**The result.** Let $A$ be the basal area per site of one bilayer, and let $J_1,J_2,J_3$ be the couplings between stacking steps one, two and three places apart. A single glide on one basal plane then leaves a fault of energy per area

$$\gamma_{3C}=\frac{4(J_1+J_2+J_3)}{A},\qquad \gamma_{4H}=-\frac{4J_2}{A},$$

$$\gamma_{6H}=-\frac{4J_3}{A}\quad\text{or}\quad \gamma_{6H}=\frac{4(J_1-J_2-J_3)}{A},$$

where the choice in 6H depends on the glide plane. The comments below supply the premises and the steps.

---

**Comment 1, on "stacking step": what the spin describes.**
In a tetrahedrally bonded polytype, take as one layer the pairs of atoms joined by a bond along the stacking axis. All pairs of a layer sit on one triangular lattice with primitive vectors $\mathbf a_1,\mathbf a_2$ of equal length $a_h$ at 60° to each other. Put

$$\mathbf t=\tfrac13(\mathbf a_1+\mathbf a_2).$$

The lateral positions A, B, C are $0,\ \mathbf t,\ 2\mathbf t$. Since $3\mathbf t$ is a lattice vector, positions count modulo 3.

Premise: successive layers never occupy the same lateral position. The step from one layer to the next is therefore $+\mathbf t$ or $-\mathbf t$ modulo the lattice, and the spin $\sigma_i=\pm1$ records which. The spin belongs to the gap between two layers, not to a layer. In that gap lie the inclined bonds, and the two atomic planes they join form the buckled bilayer. One spin thus means one bilayer, with two atoms per lateral cell.

The stackings needed here are

| Polytype | Repeating spins |
|---|---|
| 3C | $+$ |
| 2H | $+\,-$ |
| 4H | $+\,+\,-\,-$ |
| 6H | $+\,+\,+\,-\,-\,-$ |

In an elemental crystal the 3C stacking is the diamond structure.

---

**Comment 2, on "single glide": why one spin flips, and one alone.**
Cut the crystal through the inclined bonds of gap $k$ and move everything above the cut by a lateral vector $\mathbf d$. For the crystal to return to allowed positions without restoring the old stacking, $\mathbf d$ must equal $q\mathbf t$ modulo the lattice, with $q=\pm1$. The new step across the cut is $(\sigma_k+q)\mathbf t$.

- If $q=-\sigma_k$, the new step is zero. Two successive layers then share a lateral position, which the premise excludes.
- If $q=\sigma_k$, the new step is $2\sigma_k\mathbf t$. This equals $-\sigma_k\mathbf t$ modulo the lattice, because $3\mathbf t$ is a lattice vector.

So the spin in the cut gap changes sign. Every other step is the difference of two positions that both move by $\mathbf d$ or both stay, and it is unchanged. The letters A, B, C of all layers above the cut do change, but they change together.

The argument also limits the slip vector to one class modulo the lattice. The shortest vectors in the allowed class have length $|\mathbf t|=a_h/\sqrt3$, since $|\mathbf a_1+\mathbf a_2|=\sqrt3\,a_h$. These are the Burgers vectors of Shockley partial dislocations. Their sense is set by the sign of the spin that is to be flipped.

---

**Comment 3, on "intrinsic": one flipped spin is one missing layer.**
Flip one spin in the 3C stacking, so that the steps read $+++-+++$. Starting at A, the layers are

$$\text{A B C A C A B C}.$$

The perfect sequence is A B C A B C A B C. Removing its second B gives the faulted sequence. Glide and removal therefore produce the same local structure, which is the intrinsic fault. Glide keeps the number of layers, so the fault energy is a plain difference between two energies of the same number of atoms.

---

**Comment 4, on "couplings": where the energy expression comes from.**
Let $E$ be the static energy of a stack per lateral cell. The atoms are relaxed, and all stackings share the same area $A$. A function of variables $\pm1$ can be written as a sum of products of distinct spins. Three considerations reduce that sum.

1. *Symmetry.* A rotation by 180° about the stacking axis sends $\mathbf t$ to $-\mathbf t$ and keeps the order of the layers. It reverses all spins and leaves the energy unchanged, so products of an odd number of spins drop out.
2. *Range.* Premise: no term reaches beyond four consecutive spins. The even products that remain are the pairs at distance 1, 2 and 3, and the product of four consecutive spins.
3. *Pairs.* Premise: the coefficient of the four-spin product is zero.

With translation symmetry along the stack, $N$ bilayers have the energy

$$E=N\varepsilon_0-\sum_i\sum_{n=1}^{3}J_n\,\sigma_i\sigma_{i+n}. \tag{1}$$

Each pair is counted once. A positive $J_n$ lowers the energy of equal spins at distance $n$. The counting convention enters the factor 4 in the result: a sum that counted each pair twice would need couplings half as large for the same energies.

---

**Comment 5, on the factor 4: two neighbours, each changed by two.**
Flip $\sigma_k$ in a stack where at least three spins lie on either side. In (1), $\sigma_k$ meets two partners at each distance $n$, namely $\sigma_{k+n}$ and $\sigma_{k-n}$. Each affected term goes from $-J_n\sigma_k\sigma_{k\pm n}$ to $+J_n\sigma_k\sigma_{k\pm n}$, a change of $2J_n\sigma_k\sigma_{k\pm n}$. All other terms cancel in the difference. Hence

$$\Delta_k=2\sum_{n=1}^{3}J_n\,c_n(k),\qquad c_n(k)=\sigma_k(\sigma_{k+n}+\sigma_{k-n}). \tag{2}$$

The number $c_n$ is 2 if both partners equal $\sigma_k$, $-2$ if both oppose it, and 0 if they differ from each other.

Equation (2) holds per lateral cell. A fault spread over $M$ cells costs $M\Delta_k$ and covers the area $MA$, so

$$\gamma_k=\frac{\Delta_k}{A}. \tag{3}$$

This is the energy of the faulted area itself. The energy of the partial dislocations that bound a finite fault is not part of it.

---

**Comment 6, on "depending on the glide plane": the neighbours read off.**
Write the seven spins from $k-3$ to $k+3$, with $\sigma_k=+1$ in brackets.

| Stacking and plane | Spins around $k$ | $c_1$ | $c_2$ | $c_3$ | $\Delta_k$ |
|---|---|---|---|---|---|
| 3C | $+++[+]+++$ | 2 | 2 | 2 | $4(J_1+J_2+J_3)$ |
| 4H | $+--[+]+--$ | 0 | $-2$ | 0 | $-4J_2$ |
| 6H, edge of a block | $---[+]++-$ | 0 | 0 | $-2$ | $-4J_3$ |
| 6H, middle of a block | $--+[+]+--$ | 2 | $-2$ | $-2$ | $4(J_1-J_2-J_3)$ |

No further cases arise. Reversing all spins leaves every $c_n$ unchanged, so planes with $\sigma_k=-1$ repeat the list. Reading a row from right to left exchanges $k+n$ and $k-n$, which also leaves $c_n$ unchanged. The two spins of a 4H block are therefore equivalent in energy, and so are the two edge spins of a 6H block. Of the six glide planes in a 6H repeat, four are edge planes and two are middle planes.

Division by $A$ according to (3) gives the stated fault energies.

---

**Comment 7, on the signs: a minus sign does not make the energy negative.**
Suppose a polytype has the lowest energy among all stackings. Then no single glide can lower its energy, so every $\Delta_k\ge0$. For 4H this requires $J_2\le0$, and the expression $-4J_2/A$ is then positive or zero. For 6H it requires both $J_3\le0$ and $J_1\ge J_2+J_3$. For 3C it requires $J_1+J_2+J_3\ge0$. These conditions are necessary for the lowest energy, since each excludes one way of lowering it.

---

**Comment 8, on "polytype": how the couplings follow from perfect crystals.**
The energy per bilayer of a perfect polytype uses the same numbers $c_n$, but with a different factor. Summing $c_n(k)$ over all $k$ counts each pair twice, so

$$\varepsilon_P=\varepsilon_0-\tfrac12\sum_{n=1}^{3}J_n\,\overline{c_n}, \tag{4}$$

where the bar is the average over the planes of one repeat. For 6H, two planes in three are edge planes, which gives $\overline{c_1}=\tfrac23$, $\overline{c_2}=-\tfrac23$ and $\overline{c_3}=-2$. For 2H, $c_1=-2$, $c_2=2$ and $c_3=-2$ on every plane. Thus

$$\begin{aligned}
\varepsilon_{3C}&=\varepsilon_0-J_1-J_2-J_3,\\
\varepsilon_{2H}&=\varepsilon_0+J_1-J_2+J_3,\\
\varepsilon_{4H}&=\varepsilon_0+J_2,\\
\varepsilon_{6H}&=\varepsilon_0-\tfrac13J_1+\tfrac13J_2+J_3.
\end{aligned}$$

Let $e_P=\varepsilon_P-\varepsilon_{3C}$ be the energy per bilayer relative to 3C. Subtraction gives

$$\begin{aligned}
e_{2H}&=2J_1+2J_3,\\
e_{4H}&=J_1+2J_2+J_3,\\
e_{6H}&=\tfrac23J_1+\tfrac43J_2+2J_3.
\end{aligned}$$

Half the first line subtracted from the second leaves $2J_2$. Two thirds of the second line subtracted from the third leaves $\tfrac43J_3$. The first line then yields $J_1$:

$$\begin{aligned}
J_1&=\tfrac12e_{2H}+\tfrac12e_{4H}-\tfrac34e_{6H},\\
J_2&=\tfrac12e_{4H}-\tfrac14e_{2H},\\
J_3&=\tfrac34e_{6H}-\tfrac12e_{4H}.
\end{aligned} \tag{5}$$

The energies $e_P$ are per bilayer and lateral cell, that is, per two atoms. If energies per atom are given, they must be doubled before they enter (5).

---

**Comment 9, on the cubic fault: the 6H energy cancels.**
Add the three lines of (5). The terms in $e_{6H}$ cancel, and so do the $e_{4H}$ terms of $J_1$ and $J_3$. What remains is $\tfrac14e_{2H}+\tfrac12e_{4H}$, so that

$$\gamma_{3C}=\frac{e_{2H}+2e_{4H}}{A}. \tag{6}$$

An error $\delta$ in $e_{6H}$ shifts $J_1$ by $-\tfrac34\delta$ and $J_3$ by $+\tfrac34\delta$, and it leaves the cubic fault energy untouched. By (5), $J_1$ depends on all three energy differences, but the sum of the couplings depends on two.

The other faults follow from (5) in the same way:

$$\begin{aligned}
A\,\gamma_{4H}&=e_{2H}-2e_{4H},\\
A\,\gamma_{6H}^{\text{edge}}&=2e_{4H}-3e_{6H},\\
A\,\gamma_{6H}^{\text{middle}}&=3e_{2H}+2e_{4H}-6e_{6H}.
\end{aligned}$$

---

**Comment 10, on "single": how far apart repeated faults must be.**
Let every $N$-th spin of a 3C stack be flipped. Equation (2) assumes that the partners of a flipped spin are unflipped. This holds for all three distances if $N\ge4$, and the energy per fault is then $4(J_1+J_2+J_3)$ within the premises of (1).

For $N=3$, two flipped spins face each other at distance 3. Their product is $+1$, as in the perfect crystal, so the $J_3$ contribution vanishes and the energy per fault is $4(J_1+J_2)$. For $N=2$ the stack is 2H, the $J_2$ contribution vanishes, and the energy per fault is $4(J_1+J_3)=2e_{2H}$. This agrees with Comment 8, since each fault then accounts for two bilayers.

A repeat of $N$ steps with one flipped spin has the lateral offset $(N-2)\mathbf t$. If $N-2$ is not a multiple of 3, a periodic cell that holds a single repeat must be oblique, with this offset built into its long edge.

---

**Comment 11, on $A$: from the cubic cell to the basal cell.**
In the 3C crystal with cubic lattice parameter $a_c$ and stacking axis [111], the basal glide plane is (111). Two primitive vectors in it are $\tfrac{a_c}{2}(1,-1,0)$ and $\tfrac{a_c}{2}(0,1,-1)$. Their cross product is $\tfrac{a_c^2}{4}(1,1,1)$, and its length is the area of the lateral cell:

$$A=\frac{\sqrt3}{4}\,a_c^2. \tag{7}$$

With $a_h=a_c/\sqrt2$ this is the same as $\tfrac{\sqrt3}{2}a_h^2$.

---

**Comment 12, in numbers: the intrinsic fault in a silicon-like crystal.**
Take a model crystal with the diamond structure of silicon. Its lattice parameter is assumed to be $a_c$ = 5.4 Å. Its polytype energies relative to the cubic stacking, per bilayer and lateral cell, are assumed to be $e_{2H}$ = 20 meV, $e_{4H}$ = 6 meV and $e_{6H}$ = 3 meV.

Equation (5) gives the couplings

| Coupling | Value (meV) |
|---|---|
| $J_1$ | 10.8 |
| $J_2$ | −2 |
| $J_3$ | −0.750 |

One glide therefore costs $4(J_1+J_2+J_3)$ = 32 meV per lateral cell. Equation (7) gives the cell area $A$ = 12.6 Å². The intrinsic fault energy of the model is

$$\gamma_{3C}=\frac{4(J_1+J_2+J_3)}{A},$$

with the value 2.53 meV/Å², or 0.0406 J/m². Equation (6) gives the same value directly from $e_{2H}$ and $e_{4H}$.

The plot below shows the four fault energies against $e_{6H}$, with $e_{2H}$ = 20 meV, $e_{4H}$ = 6 meV and $a_c$ = 5.4 Å held fixed. The 3C and 4H lines are level, so an error in $e_{6H}$ does not reach them. Both 6H lines fall as $e_{6H}$ rises, the one for the middle plane twice as steeply as the one for the edge plane.

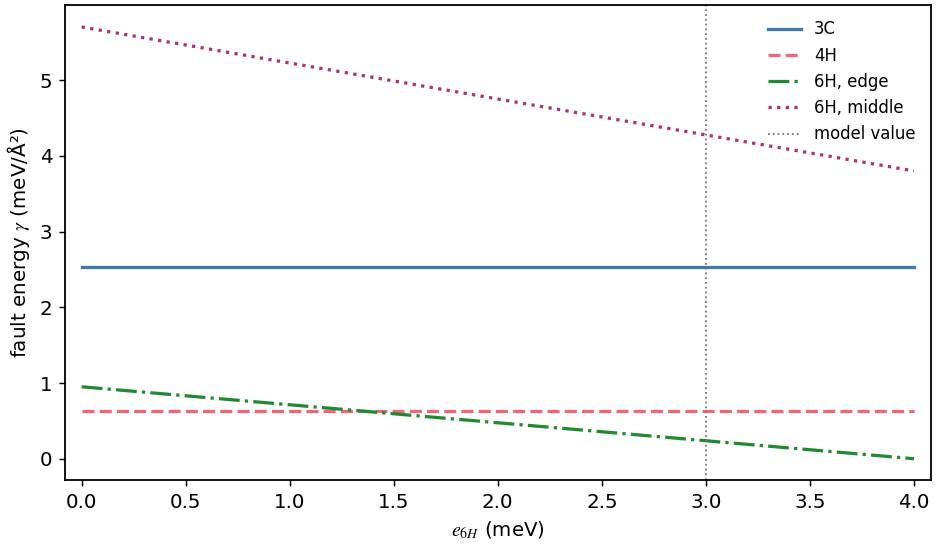

